# Unequal subthreshold slopes and the overdrive penalty of sheet mismatch

## Statement

A transistor has $N$ parallel sheets with thresholds $V_i$. Sheet $i$ carries $I_0e^{-V_i/v_i}$ at zero gate voltage and $k(V_{DD}-V_i)$ at gate voltage $V_{DD}$, with common $I_0$ and $k$. The slope voltage $v_i>0$ is the subthreshold swing divided by $\ln 10$. Averages $\langle\cdot\rangle$, variances and covariances weight each sheet by $1/N$.

In the matched stack every sheet has $\bar V=\langle V_i\rangle$ and $\bar v=\langle v_i\rangle$. Raising all thresholds of the mismatched stack by $\Delta$, at unchanged slopes, restores the matched leakage. Provided every $V_i+\Delta<V_{DD}$, the on-current becomes $Nk(V_{DD}-\bar V-\Delta)$, so $\Delta$ is the overdrive penalty.

Under the **assumption of equal slopes**, $v_i=\bar v$, the penalty is

$$\Delta_0=\bar v\ln\left\langle e^{(\bar V-V_i)/\bar v}\right\rangle\ge 0,\tag{1}$$

or $\operatorname{Var}(V)/2\bar v$ for small spread. Without that assumption, to second order in the threshold and slope deviations,

$$\Delta\simeq\frac{\operatorname{Var}(V)}{2\bar v}-\frac{(a-1)\operatorname{Cov}(V,v)}{\bar v}+\frac{a(a-2)\operatorname{Var}(v)}{2\bar v},\tag{2}$$

where $a=\bar V/\bar v$. The last two terms are the correction. It is positive if $a>2$ and the covariance is negative.

## Where the assumption enters

The leakage condition is

$$\left\langle e^{-(V_i+\Delta)/v_i}\right\rangle=e^{-a}.\tag{3}$$

Its left side falls monotonically from infinity to zero as $\Delta$ increases, so the root is unique. Equal slopes allow the factor $e^{-\Delta/\bar v}$ to be taken out of the average, and a logarithm then gives (1). The exponents in (1) have zero mean, so Jensen's inequality gives $\Delta_0\ge0$, and expansion to second order gives the variance form.

## Derivation of the correction

Put $w_i=v_i-\bar v$ and $u_i=V_i-\bar V-aw_i$, both of zero mean. Multiplying (3) by $e^a$ gives

$$\left\langle\exp\left(-\frac{u_i+\Delta}{\bar v+w_i}\right)\right\rangle=1.$$

Since $\langle u\rangle=0$, the shift vanishes at first order. At second order,

$$-\frac{\Delta}{\bar v}+\frac{\langle uw\rangle}{\bar v^2}+\frac{\langle u^2\rangle}{2\bar v^2}=0.$$

Substituting

$$\langle uw\rangle=\operatorname{Cov}(V,v)-a\operatorname{Var}(v),$$

$$\langle u^2\rangle=\operatorname{Var}(V)-2a\operatorname{Cov}(V,v)+a^2\operatorname{Var}(v)$$

yields (2).

The guarantee of a nonnegative penalty is lost: for $V_i-\bar V=(a-1)w_i$, equation (2) gives $\Delta\simeq-\operatorname{Var}(v)/2\bar v$.

## Size for two sheets

Take two sheets whose gate lengths differ by $\Delta L=$ 1 nm. The model assumes a mean threshold of 250 mV and a mean swing of 70 mV/decade. It also assumes linear dependence on length: per nanometre of added gate length, the threshold rises by 10 mV and the swing falls by 1.0 mV/decade.

Then $\bar v=$ 30.4 mV and $a=$ 8.22. The sheets have thresholds $\bar V\pm d$ and slope voltages $\bar v\pm w$, with $d=$ 5 mV and $w=$ −0.217 mV. Hence $\operatorname{Var}(V)=d^2$, $\operatorname{Cov}(V,v)=dw$ and $\operatorname{Var}(v)=w^2$.

| Quantity | Value (mV) |
|---|---|
| Equal-slope term of (2) | 0.411 |
| Covariance term | 0.258 |
| Slope-variance term | 0.040 |
| Sum, equation (2) | 0.709 |
| Numerical root of (3) | 0.704 |

The correction divided by the equal-slope term is

$$-2(a-1)\frac wd+a(a-2)\frac{w^2}{d^2},$$

which is 72% in this model. Because $d$ and $w$ are both proportional to $\Delta L$, this ratio stays fixed as the length mismatch shrinks. At $V_{DD}=$ 700 mV, the correction raises the second-order fractional on-current loss $\Delta/(V_{DD}-\bar V)$ from 0.091% to 0.16%.

The equal-slope penalty (1) and the second-order result (2) are compared with the numerical root of (3) as $\Delta L$ varies, with the mean threshold held at 250 mV, the mean swing at 70 mV/decade and both changes per nanometre as above. At small mismatch, (2) follows the root, and both run parallel to (1) on the logarithmic axes, a constant 72% above it. At a few nanometres, (2) begins to overestimate the penalty, while (1) remains well below it.

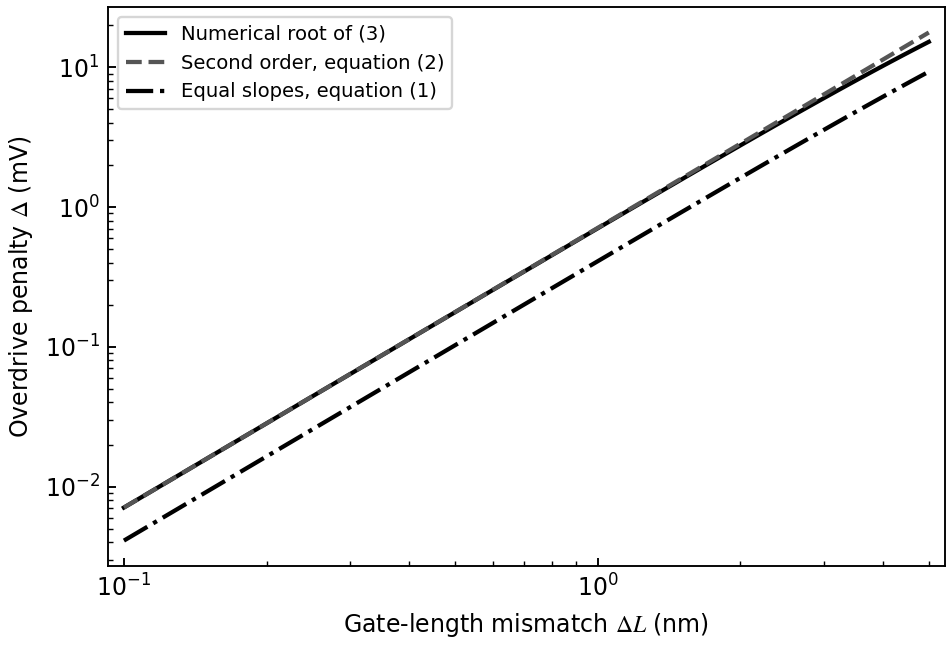

